\section*{Mean bond lifetime under randomly switching stress}

\subsection*{Model and conventions}

A bond is either intact or broken, and breaking is irreversible. The stress on the bond jumps at random between two states, labelled 1 and 2. We work from three premises.

\begin{enumerate}
\item In a short interval $dt$ the stress leaves its present state with probability $s\,dt$, whichever state that is and whatever its history. The switching rate $s>0$ is constant.
\item While the stress is in state $i$, an intact bond breaks with probability $k_i\,dt$, whatever its history. The breaking rate takes its new value at the instant of a switch. The labels are chosen so that $0<k_1\le k_2$.
\item At $t=0$ the bond is intact, and each stress state has probability $1/2$.
\end{enumerate}

The survival probability $S(t)$ is the probability that the bond is intact at time $t$, and $\tau$ is the mean time to breaking. An italic $s$ is the switching rate and an upright $\mathrm{s}$ is the second. We abbreviate
\begin{equation}
\bar k=\frac{k_1+k_2}{2},\qquad \delta=\frac{k_2-k_1}{2}.
\end{equation}

\subsection*{Problem 1. Two reference lifetimes}

Express $\tau$ through $S(t)$. Then find the mean lifetime (a) when the stress stays frozen in its initial state, and (b) when the bond breaks at the constant averaged rate $\bar k$.

\paragraph{Solution.}
The probability density of the breaking time is $-dS/dt$. Provided $tS(t)\to0$ at long times, integration by parts gives
\begin{equation}\label{eq:mean}
\tau=-\int_0^\infty t\,\frac{dS}{dt}\,dt=\int_0^\infty S(t)\,dt .
\end{equation}
A constant rate $k$ gives $S=e^{-kt}$ and hence a mean lifetime $1/k$. In case (a) half of the bonds have rate $k_1$ and half have rate $k_2$, so $S=(e^{-k_1t}+e^{-k_2t})/2$. In case (b) $S=e^{-\bar kt}$. We name the two means after the limits they will turn out to be:
\begin{equation}\label{eq:ref}
\tau_{\mathrm{slow}}=\frac12\left(\frac1{k_1}+\frac1{k_2}\right),\qquad
\tau_{\mathrm{fast}}=\frac1{\bar k}=\frac{2}{k_1+k_2}.
\end{equation}
Their difference is
\begin{equation}\label{eq:gap}
\tau_{\mathrm{slow}}-\tau_{\mathrm{fast}}=\frac{(k_2-k_1)^2}{2k_1k_2(k_1+k_2)},
\end{equation}
so for unequal rates the average of the lifetimes exceeds the lifetime at the average rate.

\subsection*{Problem 2. Rate equations with switching}

Let $p_i(t)$ be the probability that the bond is intact and the stress is in state $i$. Write down the equations for $p_1$ and $p_2$, show that both decay to zero, and find which state is favoured among the surviving bonds.

\paragraph{Solution.}
The probability $p_1$ is lost by breaking at rate $k_1$ and by switching at rate $s$, and it is fed from state 2 at rate $s$. The same balance holds with the labels exchanged. For the column vector $\mathbf p=(p_1,p_2)^{\mathsf T}$,
\begin{equation}\label{eq:master}
\frac{d\mathbf p}{dt}=-M\mathbf p,\qquad
M=\begin{pmatrix}k_1+s&-s\\-s&k_2+s\end{pmatrix},\qquad
\mathbf p(0)=\frac12\begin{pmatrix}1\\1\end{pmatrix}.
\end{equation}
The matrix $M$ is symmetric, and for any real nonzero vector $\mathbf x$
\begin{equation}
\mathbf x^{\mathsf T}M\mathbf x=k_1x_1^2+k_2x_2^2+s(x_1-x_2)^2>0 .
\end{equation}
Both eigenvalues are therefore positive. The vector $\mathbf p$ decays exponentially, and $S=p_1+p_2$ meets the condition of Eq.~\eqref{eq:mean}.

Adding and subtracting the two rate equations, with the imbalance $m=p_1-p_2$, gives
\begin{equation}\label{eq:Sm}
\frac{dS}{dt}=-\bar kS+\delta\,m,\qquad
\frac{dm}{dt}=\delta\,S-(\bar k+2s)\,m .
\end{equation}
Since $m(0)=0$, the second equation integrates to
\begin{equation}
m(t)=\delta\int_0^t e^{-(\bar k+2s)(t-t')}S(t')\,dt'\ \ge 0 .
\end{equation}
For unequal rates the survivors are thus enriched in the milder state 1. Their breaking rate, $-S^{-1}dS/dt=\bar k-\delta\,m/S$, lies below $\bar k$ for $t>0$. Selective breaking builds up the imbalance through the term $\delta\,S$, and switching erases it through the term $-2sm$.

\subsection*{Problem 3. The mean lifetime}

Find $\tau$ without solving for the time dependence. Find also the probability that the bond breaks while the stress is in state 2.

\paragraph{Solution.}
Define $\theta_i=\int_0^\infty p_i\,dt$, the mean time that the bond spends intact in state $i$. By Eq.~\eqref{eq:mean}, $\tau=\theta_1+\theta_2$. Integrating Eq.~\eqref{eq:master} from zero to infinity and using $\mathbf p(\infty)=0$ turns it into two linear equations:
\begin{equation}
(k_1+s)\theta_1-s\theta_2=\frac12,\qquad
-s\theta_1+(k_2+s)\theta_2=\frac12 .
\end{equation}
The determinant and the inverse of $M$ are
\begin{equation}\label{eq:D}
D=k_1k_2+s(k_1+k_2),\qquad
M^{-1}=\frac1D\begin{pmatrix}k_2+s&s\\s&k_1+s\end{pmatrix},
\end{equation}
so that
\begin{equation}
\theta_1=\frac{k_2+2s}{2D},\qquad \theta_2=\frac{k_1+2s}{2D}.
\end{equation}
Their sum is the mean lifetime under randomly switching stress:
\begin{equation}\label{eq:tau}
\boxed{\;\tau=\frac{k_1+k_2+4s}{2\,[\,k_1k_2+s(k_1+k_2)\,]}\;}
\end{equation}
Under the three premises it holds for any ratio of $s$ to the breaking rates.

The probability of breaking in state $i$ during $dt$ is $k_ip_i\,dt$. The total probability of breaking in that state is then $P_i=k_i\theta_i$, and in particular
\begin{equation}\label{eq:P2}
P_2=\frac{k_2(k_1+2s)}{2D}.
\end{equation}
The sum $P_1+P_2=[2k_1k_2+2s(k_1+k_2)]/(2D)$ equals 1, so the bond breaks with certainty.

\subsection*{Problem 4. From slow to fast switching}

Take the limits $s\to0$ and $s\to\infty$ of Eq.~\eqref{eq:tau} and show that $\tau$ moves monotonically between them. Locate the halfway point, bound the error made by using $\tau_{\mathrm{fast}}$, and examine the range $k_1\ll s\ll k_2$.

\paragraph{Solution.}
For $s\to0$ Eq.~\eqref{eq:tau} tends to $(k_1+k_2)/(2k_1k_2)=\tau_{\mathrm{slow}}$. For $s\to\infty$ it tends to $2/(k_1+k_2)=\tau_{\mathrm{fast}}$. In between,
\begin{equation}\label{eq:slope}
\frac{\partial\tau}{\partial s}=\frac{4D-(k_1+k_2+4s)(k_1+k_2)}{2D^2}=-\frac{(k_2-k_1)^2}{2D^2}.
\end{equation}
For unequal breaking rates, faster switching therefore shortens the mean life. For $k_1=k_2$ the lifetime is $1/k_1$ at any $s$.

Subtracting the fast limit gives
\begin{equation}\label{eq:excess}
\tau-\tau_{\mathrm{fast}}=\frac{(k_2-k_1)^2}{2D(k_1+k_2)} .
\end{equation}
We write $D=k_1k_2(1+s/s_*)$ and compare with Eq.~\eqref{eq:gap} to obtain
\begin{equation}\label{eq:interp}
\tau=\tau_{\mathrm{fast}}+\frac{\tau_{\mathrm{slow}}-\tau_{\mathrm{fast}}}{1+s/s_*},\qquad
s_*=\frac{k_1k_2}{k_1+k_2}.
\end{equation}
Half of the drop is complete at $s=s_*$, which lies between $k_1/2$ and $k_1$. The halfway point is thus set by the smaller breaking rate.

Dividing Eq.~\eqref{eq:excess} by $\tau_{\mathrm{fast}}$, and using $D>sk_2$ and $k_2-k_1<k_2$, gives
\begin{equation}\label{eq:bound}
\frac{\tau}{\tau_{\mathrm{fast}}}-1=\frac{(k_2-k_1)^2}{4D}<\frac{k_2}{4s}.
\end{equation}
The condition $s\gg k_2$ is therefore sufficient for replacing the two rates by their average in the mean lifetime.

For the intermediate range we rearrange Eq.~\eqref{eq:tau} as
\begin{equation}\label{eq:mid}
\tau=\frac1{2s}\,\frac{1+k_1/k_2+4s/k_2}{1+k_1/k_2+k_1/s}.
\end{equation}
When $k_1/s$ and $s/k_2$ both tend to zero, the second factor tends to 1 and $\tau\simeq1/(2s)$. The lifetime is then limited by switching: half of the bonds start in state 1 and wait a mean time $1/s$ to reach state 2, where they break in the much shorter time $1/k_2$.

\subsection*{Problem 5. The survival curve and early failures}

Find $S(t)$. Let $t_f$ be the time by which a fraction $f$ of an ensemble of independent bonds has broken. Compare $t_f$ for small $f$ with the prediction of a single exponential of mean $\tau$.

\paragraph{Solution.}
The matrix $M$ has trace $2(\bar k+s)$ and determinant $D=\bar k^2-\delta^2+2s\bar k$, so its eigenvalues are
\begin{equation}
\lambda_\pm=\bar k+s\pm r,\qquad r=\sqrt{s^2+\delta^2}.
\end{equation}
The survival probability is a combination of $e^{-\lambda_-t}$ and $e^{-\lambda_+t}$, with weights $A_-$ and $A_+$. The condition $S(0)=1$ requires $A_-+A_+=1$. Equation~\eqref{eq:Sm} at $t=0$ requires $A_-\lambda_-+A_+\lambda_+=\bar k$, which reduces to $A_--A_+=s/r$. Hence
\begin{equation}\label{eq:S}
S(t)=\frac12\left(1+\frac sr\right)e^{-\lambda_-t}+\frac12\left(1-\frac sr\right)e^{-\lambda_+t}.
\end{equation}
Its integral is $A_-/\lambda_-+A_+/\lambda_+=(\bar k+2s)/D$, in agreement with Eq.~\eqref{eq:tau}.

Because $r\ge s$, neither weight is negative. Jensen's inequality for the convex exponential function then gives $S(t)\ge e^{-\bar kt}$. With $t_f$ defined by $S(t_f)=1-f$, it follows that
\begin{equation}\label{eq:tf}
t_f\ \ge\ -\tau_{\mathrm{fast}}\ln(1-f).
\end{equation}
The initial slope of $S$ is $-\bar k$ at any $s$, so the ratio of the two sides tends to 1 as $f\to0$. A single exponential of mean $\tau$ predicts $-\tau\ln(1-f)$ instead. In the limit of small $f$ it overestimates the failure time by the factor $\tau/\tau_{\mathrm{fast}}$.

\subsection*{Problem 6. The apparent activation energy}

Let $\beta=1/(k_{\mathrm B}T)$, where $k_{\mathrm B}$ is the Boltzmann constant and $T$ the temperature. Suppose that the three rates obey Arrhenius laws with constant prefactors and barriers,
\begin{equation}\label{eq:arr}
k_1=\nu e^{-\beta E_1},\qquad k_2=\nu e^{-\beta E_2},\qquad s=s_0e^{-\beta E_s}.
\end{equation}
Find the apparent activation energy $E_{\mathrm{app}}=d\ln\tau/d\beta$.

\paragraph{Solution.}
The logarithm of each rate has a derivative with respect to $\beta$ equal to minus its barrier. The chain rule gives
\begin{equation}\label{eq:Eapp}
E_{\mathrm{app}}=w_1E_1+w_2E_2+w_sE_s,
\end{equation}
with $w_i=-\partial\ln\tau/\partial\ln k_i$ and $w_s=-\partial\ln\tau/\partial\ln s$. Write $N=k_1+k_2+4s$, so that $\tau=N/(2D)$. Then $w_1=k_1[(k_2+s)N-D]/(ND)$, and the bracket equals $(k_2+2s)^2$. Exchanging the labels gives $w_2$, and Eq.~\eqref{eq:slope} gives $w_s$:
\begin{equation}\label{eq:w}
w_1=\frac{k_1(k_2+2s)^2}{ND},\qquad
w_2=\frac{k_2(k_1+2s)^2}{ND},\qquad
w_s=\frac{s(k_2-k_1)^2}{ND}.
\end{equation}
None of these weights is negative. Multiplying all three rates by a common factor divides $\tau$ by that factor, so Euler's theorem on homogeneous functions gives $w_1+w_2+w_s=1$. The apparent activation energy is therefore a weighted mean of the three barriers, with weights that depend on temperature through the rates.

\subsection*{Problem 7. A defect precursor beside a vacancy in HfO$_2$}

In a model HfO$_2$ gate oxide at fixed field, a precursor bond becomes a new defect when it breaks. A neighbouring oxygen vacancy captures and emits an electron, exchanging it with one electrode. State 1 is the vacancy without this electron and state 2 is the vacancy with it.

By detailed balance, the ratio of capture rate to emission rate is $e^{\beta(E_{\mathrm F}-E_t)}$, where $E_{\mathrm F}$ is the Fermi level of the electrode and $E_t$ is the charge-transition level of the vacancy, taken as a free energy. We assume $E_t=E_{\mathrm F}$ at every temperature considered. Both rates then equal $s$, and the stationary occupancy, from which the vacancy starts, is $1/2$.

The rates follow Eq.~\eqref{eq:arr}. All of the following parameters are assumed, and the results belong to this model.
\begin{itemize}
\item The attempt frequency for breaking is $\nu=1 \times 10^{13}\,\mathrm{s^{-1}}$.
\item The breaking barrier in state 1 is $E_1=1.5\,\mathrm{eV}$. The captured electron lowers it by $0.25\,\mathrm{eV}$, to $E_2=1.25\,\mathrm{eV}$.
\item Charge switching has the prefactor $s_0=1 \times 10^{6}\,\mathrm{s^{-1}}$ and the barrier $E_s=0.8\,\mathrm{eV}$.
\end{itemize}

(a) Find the mean lifetime of the precursor at a test temperature of $400\,\mathrm K$ and at a use temperature of $300\,\mathrm K$, and identify the process that controls it at each.
(b) At the test temperature, find the time by which a fraction $f=0.01$ of the precursors has broken.
(c) Project the test lifetime to the use temperature with the apparent activation energy found at the test temperature, and compare with (a).

\paragraph{Solution.}
(a) Equations~\eqref{eq:arr}, \eqref{eq:ref}, \eqref{eq:tau}, \eqref{eq:w} and \eqref{eq:Eapp} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $T=400\,\mathrm K$ & $T=300\,\mathrm K$\\
\hline
$k_1$ ($\mathrm{s^{-1}}$) & $1.26 \times 10^{-6}$ & $6.33 \times 10^{-13}$\\
$k_2$ ($\mathrm{s^{-1}}$) & $0.00178$ & $1.00 \times 10^{-8}$\\
$s$ ($\mathrm{s^{-1}}$) & $8.33 \times 10^{-5}$ & $3.64 \times 10^{-8}$\\
$\tau_{\mathrm{slow}}$ (s) & $3.97 \times 10^{5}$ & $7.90 \times 10^{11}$\\
$\tau$ (s) & $7020$ & $2.13 \times 10^{8}$\\
$\tau_{\mathrm{fast}}$ (s) & $1120$ & $2.00 \times 10^{8}$\\
$w_1$ & $0.015$ & $7.6 \times 10^{-5}$\\
$w_2$ & $0.157$ & $0.935$\\
$w_s$ & $0.828$ & $0.064$\\
$E_{\mathrm{app}}$ (eV) & $0.881$ & $1.22$\\
\hline
\end{tabular}
\end{center}

At the test temperature $k_1<s<k_2$, and $w_s$ is the largest weight, so charge switching controls the lifetime. The switching-limited estimate from Eq.~\eqref{eq:mid} is $1/(2s)=6010\,\mathrm s$, against $\tau=7020\,\mathrm s$. Freezing the charge state would overestimate the lifetime by a factor of $56.5$, and averaging the rates would underestimate it by a factor of $6.26$. By Eq.~\eqref{eq:P2}, a fraction $0.992$ of the precursors breaks while the vacancy holds the electron.

Over what range of switching rates does switching limit the lifetime? The figure shows $\tau$ from Eq.~\eqref{eq:tau} against $s$, with the breaking rates held at their values for $400\,\mathrm K$, $k_1=1.26 \times 10^{-6}\,\mathrm{s^{-1}}$ and $k_2=0.00178\,\mathrm{s^{-1}}$. The lifetime falls from the plateau $\tau_{\mathrm{slow}}$ to the plateau $\tau_{\mathrm{fast}}$ and stays close to $1/(2s)$ only for $k_1\ll s\ll k_2$, the range in which the model vacancy lies with $s=8.33 \times 10^{-5}\,\mathrm{s^{-1}}$.

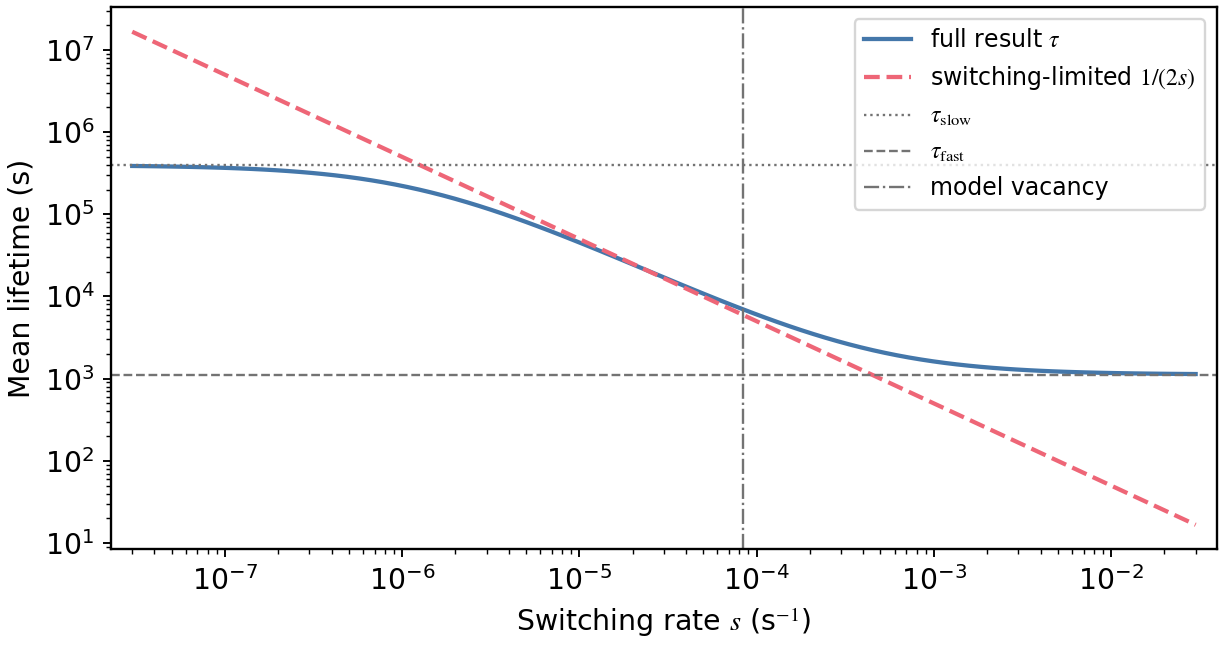

Because $E_s<E_2$, the ratio $s/k_2$ grows on cooling, from $0.0467$ to $3.63$. At the use temperature $w_2$ is the largest weight, so bond breaking in state 2 controls the lifetime. The relative excess of $\tau$ over $\tau_{\mathrm{fast}}$ is then $0.069$, which satisfies the bound of Eq.~\eqref{eq:bound}.

(b) Solving $S(t_f)=1-f$ with Eq.~\eqref{eq:S} gives $t_f=11.33\,\mathrm s$. The lower bound of Eq.~\eqref{eq:tf} is $11.28\,\mathrm s$. A single exponential with the correct mean would give $70.6\,\mathrm s$, too long by a factor of $6.23$.

(c) The Arrhenius line tangent to $\ln\tau$ at the test temperature gives
\begin{equation}
\tau_{\mathrm{proj}}=\tau_{\mathrm{test}}\exp\!\left[E_{\mathrm{app,test}}\,(\beta_{\mathrm{use}}-\beta_{\mathrm{test}})\right]=3.53 \times 10^{7}\,\mathrm s ,
\end{equation}
whereas Eq.~\eqref{eq:tau} gives $2.13 \times 10^{8}\,\mathrm s$. The line keeps the slope $0.881\,\mathrm{eV}$, while the apparent activation energy of the model reaches $1.22\,\mathrm{eV}$ at the use temperature, as control passes from the switching of the vacancy to the breaking of the bond. The projection underestimates the mean lifetime of the model precursor by a factor of $6.0$.